# Equal-area rule for a broad current filament: limits and scaling

## 1. Premises and the rule

A silicon-controlled rectifier has width $W$ along $y$ and active length $L$. Its state is the stored charge per area, $u(y,t)$. The device is isothermal, the anode–cathode voltage $V$ is the same at all $y$, and displacement current is omitted. With subscripts $t,y,x,u$ denoting derivatives,

$$u_t=Du_{yy}+f(u,V),\qquad I=L\int_0^W j\,dy,\qquad j=u/\tau_{\rm tr}.$$

The lateral diffusion coefficient $D$ and the transit time $\tau_{\rm tr}$ are constants. No charge crosses the edges: $u_y=0$ at $y=0,W$.

Over an interval of $V$, let the smooth function $f$ have three simple zeros $u_1<u_2<u_3$. The dim state $u_1$ and the bright state $u_3$ have $f_u<0$. Between them, let $\partial f/\partial V>0$.

**Necessity.** On an infinite line take a wall $u=U(y-ct)$, bright on the left and dim on the right. It obeys $DU''+cU'+f=0$. Multiply by $U'$ and integrate; the $D$ term drops out because $U'$ vanishes at both ends:

$$c\int_{-\infty}^{\infty}U'^2\,dy=A(V),\qquad A(V)=\int_{u_1}^{u_3}f(u,V)\,du .$$

The bright region grows for $A>0$ and shrinks for $A<0$. A wall at rest needs

$$\boxed{A(V_{\rm co})=0}$$

so the negative and positive lobes of $f$ have equal areas at the coexistence voltage $V_{\rm co}$.

**Sufficiency.** If $A=0$, then $G(u)=\int_{u_1}^{u}f\,du$ is negative between $u_1$ and $u_3$, with double zeros at both ends. Hence $U'=-\sqrt{-2G/D}$ gives a monotonic stationary wall on the whole line.

**Uniqueness.** Since $f$ vanishes at both limits, $dA/dV=\int_{u_1}^{u_3}(\partial f/\partial V)\,du>0$. There is at most one $V_{\rm co}$.

**Lever rule.** Take a filament occupying $0<y<Y$, with its single wall far from both edges. Place $Y$ so that a sharp step there holds the same charge as the true profile. With $j_k=u_k/\tau_{\rm tr}$ evaluated at $V_{\rm co}$,

$$I=L\,[\,j_3Y+j_1(W-Y)\,],\qquad \frac{dY}{dI}=\frac{1}{L(j_3-j_1)} .$$

Added current widens the filament at fixed voltage and fixed current densities.

## 2. Model and dimensional analysis

Assume the rate law

$$f=g-\frac{u}{\tau}+\frac{2V}{V_0}\frac{u^2}{\tau u_0}-\frac{u^3}{\tau u_0^2}.$$

The terms model a leakage source, recombination with lifetime $\tau$, regenerative feedback of the two coupled transistors, and a loss at high charge. The constants $u_0$ and $V_0$ set the scales of charge and voltage.

The remaining scales are

$$\ell=\sqrt{D\tau},\qquad j_0=u_0/\tau_{\rm tr},\qquad I_*=\sqrt2\,j_0L\ell .$$

With $n=u/u_0$, $x=y/\ell$ and $v=V/V_0$,

$$\tau n_t=n_{xx}+\varphi,\qquad \varphi=\varepsilon-n+2vn^2-n^3,\qquad q=\frac1{\sqrt2}\int_0^w n\,dx .$$

Four groups remain under current drive:

| Group | Definition | Meaning |
|---|---|---|
| $\varepsilon$ | $g\tau/u_0$ | leakage |
| $q$ | $I/I_*$ | current |
| $w$ | $W/\ell$ | device width |
| $r$ | $(\tau/I_*)\,dI/dt$ | ramp rate |

Each stationary branch therefore has the form $v=v(\varepsilon,q,w)$. The area $A$ does not contain $D$, so $V_{\rm co}/V_0$ depends on $\varepsilon$ alone. Wall thickness and $I_*$ scale as $\sqrt D$, while $dY/dI$ is independent of $D$.

## 3. Leakage $\varepsilon$

Write $\varphi=-(n-n_1)(n-n_2)(n-n_3)$. The mean of the zeros is $m=2v/3$, and

$$\int_{n_1}^{n_3}\varphi\,dn=\tfrac1{12}(n_3-n_1)^3(n_1+n_3-2n_2).$$

Equal areas thus mean $n_2=m$. Expand about $m$:

$$\varphi=(\varepsilon-m+2m^3)+(3m^2-1)(n-m)-(n-m)^3 .$$

At coexistence,

$$2m^3-m+\varepsilon=0,\qquad V_{\rm co}=\tfrac32mV_0,\qquad n_{3,1}=m\pm\Delta,\qquad \Delta^2=3m^2-1 .$$

For $m>1/\sqrt3$ the function $2m^3-m$ rises monotonically from $-\varepsilon_c$, where $\varepsilon_c=1/(3\sqrt3)$. There is thus one coexistence voltage for each $0\le\varepsilon<\varepsilon_c$.

The wall centred at $a=Y/\ell$, and the decay length $\lambda$ of its tails, are

$$n=m-\Delta\tanh\frac{\Delta(x-a)}{\sqrt2},\qquad \lambda=\frac{\ell}{\sqrt2\,\Delta}.$$

**Small leakage.** The cubic has slope 2 at $m=1/\sqrt2$, so $m=1/\sqrt2-\varepsilon/2+O(\varepsilon^2)$. Then $n_1\simeq\varepsilon$ and $n_3\simeq\sqrt2-2\varepsilon$.

**Near $\varepsilon_c$.** Put $\theta=1-\varepsilon/\varepsilon_c$ and $m=(1+\mu)/\sqrt3$. Then $\theta=3\mu+6\mu^2+2\mu^3$ and $\Delta^2=2\mu+\mu^2$. Inversion gives $\mu=\theta/3-2\theta^2/9+O(\theta^3)$.

| Quantity | $\varepsilon\ll\varepsilon_c$ | $\theta\ll1$ |
|---|---|---|
| $V_{\rm co}/V_0$ | $\frac{3}{2\sqrt2}(1-\varepsilon/\sqrt2)$ | $\frac{\sqrt3}{2}(1+\theta/3)$ |
| $\Delta$ | $\frac1{\sqrt2}(1-3\varepsilon/\sqrt2)$ | $\sqrt{2\theta/3}\,(1-\theta/4)$ |
| $\lambda/\ell$ | $1+3\varepsilon/\sqrt2$ | $\sqrt{3/(4\theta)}\,(1+\theta/4)$ |

The leading forms of $\lambda$ meet at $\theta=3/4$, which puts the crossover at $\varepsilon=\varepsilon_c/4$. The current range of the lever rule, $2\Delta j_0LW$, closes as $\sqrt\theta$. Near $\varepsilon_c$, the condition $W\gg\lambda$ for a broad filament becomes $\theta\gg3/(4w^2)$.

**Uniform states.** Setting $\varphi=0$ gives

$$v=\tfrac12\left(n+1/n-\varepsilon/n^2\right).$$

The turning points solve $n-n^3=2\varepsilon$ and merge at $\varepsilon_c$. The maximum is the trigger voltage and the minimum is the uniform holding voltage. For small $\varepsilon$ they lie at $n\simeq2\varepsilon$ and $n\simeq1$, so

$$V_{\rm trig}\simeq V_0\left(\frac1{8\varepsilon}+\varepsilon\right),\qquad V_{\rm hold}\simeq V_0\left(1-\frac\varepsilon2\right).$$

As $\varepsilon\to0$ the trigger voltage diverges, while $V_{\rm co}/V_{\rm hold}\to3/(2\sqrt2)$.

## 4. Current $q$

Take $\varepsilon=0$, so that $V_{\rm co}=3V_0/(2\sqrt2)$, $\lambda=\ell$ and $n_1=0$. Define the voltage offset $s=V/V_{\rm co}-1$. Then $m=(1+s)/\sqrt2$ and

$$n_3=1/n_2=v+\sqrt{v^2-1}=\sqrt2\,[1+3s+O(s^2)] .$$

Stationary profiles have the first integral

$$\tfrac12n_x^2+P(n)=\text{const},\qquad P=\int_0^n\varphi\,dn=-\frac{n^2}{2}\left(1-\frac n{\sqrt2}\right)^2+\frac{s\,n^3}{\sqrt2}.$$

For $w\to\infty$ the profile decays to zero, so the constant vanishes. The variable $z=1/n$ obeys $z_x^2=z^2-2mz+\tfrac12$. For $s>0$, the solution with zero slope at the edge is $z=m+\sqrt{m^2-\tfrac12}\,\cosh x$.

Put $\sqrt2\,m=\coth p$:

$$n=\frac{\sqrt2\,\sinh p}{\cosh p+\cosh x}=\frac1{\sqrt2}\left[\tanh\frac{x+p}2-\tanh\frac{x-p}2\right].$$

The integral over $x>0$ is $\sqrt2\,p$, so $p=q$. The filament characteristic and the peak charge are

$$\boxed{V=V_{\rm co}\coth(I/I_*)},\qquad n(0)=\sqrt2\tanh(q/2).$$

**Large current, $q\gg1$.**

$$V\simeq V_{\rm co}(1+2e^{-2q}),\qquad n(0)\simeq\sqrt2\,(1-2e^{-q}).$$

The peak saturates, the width is $Y\simeq q\ell$, and the voltage approaches the equal-area value exponentially.

**Small current, $q\ll1$.**

$$V\simeq V_{\rm co}\left(\frac1q+\frac q3\right),\qquad n\simeq\frac{q}{\sqrt2}\,{\rm sech}^2\frac x2 .$$

Added current raises the peak at fixed width, and the power $VI$ tends to $V_{\rm co}I_*$.

The leading forms $V_{\rm co}/q$ and $V_{\rm co}$ cross at $I=I_*$. This is the current of a bright strip of width $\ell$.

The characteristic $V=V_{\rm co}\coth q$ joins the two limits, as the plot shows for $\varepsilon=0$ and $w\to\infty$. It follows the constant-power form $V_{\rm co}/q$ at small current and lies at 1.31 $V_{\rm co}$ where the leading forms cross. Beyond that it merges with $V_{\rm co}(1+2e^{-2q})$, and at $q=3$ it is only 0.50% above the equal-area value.

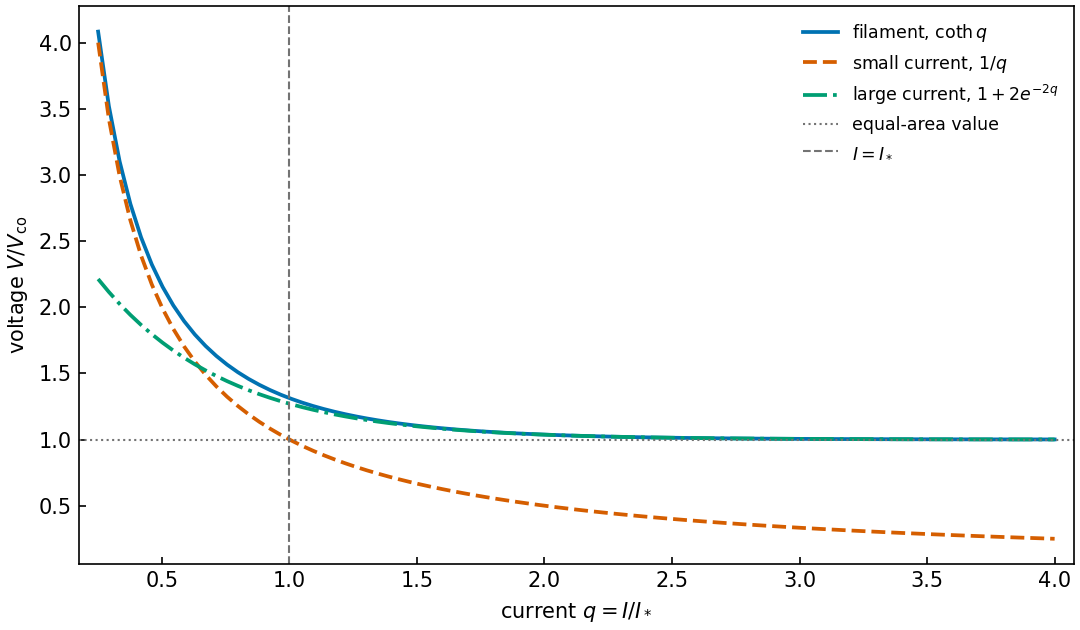

## 5. Device width $w$

**Large width.** Keep $\varepsilon=0$, and let both $a$ and $d=w-a$ be large. The free wall $n=\sqrt2/(1+e^{x-a})$ has tails of size $\sqrt2\,e^{-|x-a|}$. A no-flux edge adds a mirror tail, which doubles the deviation there:

$$n_3-n(0)\simeq2\sqrt2\,e^{-a},\qquad n(w)\simeq2\sqrt2\,e^{-d}.$$

Since $n_x=0$ at both edges, $P$ takes the same value at each. To leading order this reads $2s-4e^{-2a}=-4e^{-2d}$, or

$$s\simeq2\left(e^{-2a}-e^{-2d}\right).$$

The edge on the bright side raises the voltage above $V_{\rm co}$, and the edge on the dim side lowers it.

**End of the voltage plateau.** The current is $q=an_3/\sqrt2\simeq a(1+3s)$. For $1\ll d\ll w$ this becomes $q\simeq w-d-6we^{-2d}$, which has a maximum at $d=\tfrac12\ln(12w)$. The filament branch therefore turns back at

$$I_{\max}\simeq I_*\left[w-\tfrac12\ln(12w)-\tfrac12\right],\qquad s\simeq-\frac1{6w}.$$

The lever rule alone would end at $I_W=wI_*$. The relative shortfall decreases as $(\ln w)/w$.

**Small width.** Restore $\varepsilon$ and perturb a uniform state at fixed current, which excludes a uniform change of $n$. The slowest-decaying nonuniform mode is $\cos(\pi x/w)$; it carries no net current and leaves $V$ unchanged to first order. Inserting the uniform $v(n)$ into $\partial\varphi/\partial n$ gives its growth rate $\sigma$:

$$\sigma\tau=1-n^2-\frac{2\varepsilon}{n}-\frac{\pi^2}{w^2}.$$

The maximum over $n$ lies at $n=\varepsilon^{1/3}$. All uniform states are therefore linearly stable for $W<W_c$, where

$$W_c=\frac{\pi\ell}{\sqrt{1-3\varepsilon^{2/3}}}.$$

For small leakage, $W_c\simeq\pi\ell\,(1+\tfrac32\varepsilon^{2/3})$. Near $\varepsilon_c$, $W_c\simeq\pi\ell\sqrt{3/(2\theta)}\,(1-\theta/12)$. The ratio $W_c/\lambda$ tends to $\pi$ and to $\pi\sqrt2$ in these limits, so in both the crossover width is set by the wall thickness.

**Unstable currents.** At $\varepsilon=0$ and $w>\pi$, uniform conduction is unstable for $0<I<I_u$, with

$$I_u=\frac{I_W}{\sqrt2}\sqrt{1-\frac{\pi^2}{w^2}} .$$

- For $w\gg\pi$: $I_u\simeq(I_W/\sqrt2)\,[1-\pi^2/(2w^2)]$.
- For $w=\pi(1+\delta)$ with $\delta\ll1$: $I_u\simeq I_W\sqrt\delta\,(1-3\delta/4)$.

In a wide device, a broad filament and a linearly stable uniform state both exist for $I_u<I<I_{\max}$.

## 6. Ramp rate $r$

Take $\varepsilon=0$ and a wall far from both edges. At constant $v>1$, substitution shows that the equation has the travelling solution

$$n=\frac{n_3}{1+\exp[n_3(x-a)/\sqrt2]},\qquad \tau\frac{da}{dt}=\frac{c\tau}{\ell}=\frac{n_3-2n_2}{\sqrt2}.$$

**Steady ramp.** The current $q=an_3/\sqrt2$ of this solution changes linearly in time. With $n_2=1/n_3$ its rate is $r=n_3^2/2-1$. Using $v=(n_3+1/n_3)/2$,

$$n_3=\sqrt{2(1+r)},\qquad c=\frac\ell\tau\,\frac r{\sqrt{1+r}},\qquad \boxed{V=V_{\rm co}\,\frac{1+2r/3}{\sqrt{1+r}}}$$

At a given current, the filament is narrower than the stationary one by the factor $\sqrt{1+r}$ when $r>0$.

- Slow ramp, $|r|\ll1$: $s\simeq r/6+r^2/24$, so $c\simeq6s\,\ell/\tau$.
- Fast ramp, $r\gg1$: $V\simeq\tfrac23V_{\rm co}\sqrt r\,(1+1/r)$.
- Falling current: $n_3>1$ requires $r>-\tfrac12$. Near this bound, $V\simeq V_0[1+\tfrac12(r+\tfrac12)^2]$.

The crossover lies at $r$ of order one, that is, at $dI/dt\sim I_*/\tau$.

**Current step.** Assume that the profile follows $V$ quasi-statically and that $|s|\ll1$. Differentiating $q\simeq a(1+3s)$ gives, to first order in $s$,

$$r=6s+3a\tau\frac{ds}{dt}.$$

A small step $\delta I\ll I$ first raises the bright level and gives $s=\delta I/(3I)$. The offset then decays exponentially with the time constant

$$t_w=\frac{a\tau}{2}=\frac{Y\tau}{2\ell}.$$

Meanwhile the wall advances by $\int c\,dt=\ell\,\delta I/I_*$, as the lever rule requires. The bright level relaxes in the time $\tau/(n_3^2-1)\simeq\tau$, so the quasi-static premise is consistent for $a\gg1$.

## 7. Numbers for a model rectifier

The assumed parameters are $D$ = 20 cm²/s, $\tau$ = 2 ns, $\tau_{\rm tr}$ = 0.2 ns, $u_0$ = 2 × 10⁻⁵ C/cm², $V_0$ = 1.5 V and $\varepsilon$ = 0.01. All results below belong to this model. Take $W$ = 200 µm, $L$ = 5 µm and $I$ = 0.5 A.

The scales are $\ell$ = 2 µm, $j_0$ = 1.00 × 10⁵ A/cm² and $I_*$ = 14.1 mA, with $w$ = 100.

**With leakage.** The assumed $\varepsilon$ lies below the crossover $\varepsilon_c/4$ = 0.0481.

| Quantity | Full formula | Small-$\varepsilon$ form |
|---|---|---|
| $V_{\rm trig}$ (V) | 18.77 | 18.77 |
| $V_{\rm co}$ (V) | 1.5796 | 1.5797 |
| $V_{\rm hold}$ (V) | 1.4924 | 1.4925 |
| $\lambda$ (µm) | 2.044 | 2.042 |
| $W_c$ (µm) | 6.77 | 6.72 |

The current densities are $j_1$ = 1020 A/cm² and $j_3$ = 1.39 × 10⁵ A/cm². The lever rule gives $Y$ = 70.8 µm, which puts the wall more than ten decay lengths from either edge. The filament widens by 145 µm per ampere.

**Without leakage.** For $\varepsilon=0$, $V_{\rm co}$ = 1.591 V. The characteristic for $w\to\infty$ passes through its crossover as follows.

| $q$ | $I$ (mA) | $V$ (V) | Small-$q$ form (V) | Large-$q$ form (V) |
|---|---|---|---|---|
| 0.3 | 4.24 | 5.46 | 5.46 | 3.34 |
| 1 | 14.1 | 2.09 | 2.12 | 2.02 |
| 3 | 42.4 | 1.60 | 2.12 | 1.60 |

At the given width, uniform conduction is unstable below $I_u$ = 0.9995 A. The plateau ends at $I_{\max}$ = 1.357 A, short of $I_W$ = 1.414 A.

At 0.5 A the stationary filament is 70.7 µm wide, and a small current step relaxes with $t_w$ = 35.4 ns.

The crossover ramp is $I_*/\tau$ = 7.07 mA/ns. A discharge rising linearly to 0.5 A in 10 ns exceeds it, with $r$ = 7.07. The steady-ramp solution then has $V$ = 3.20 V and $c$ = 2.49 µm/ns, and its filament is 24.9 µm wide when that current is reached.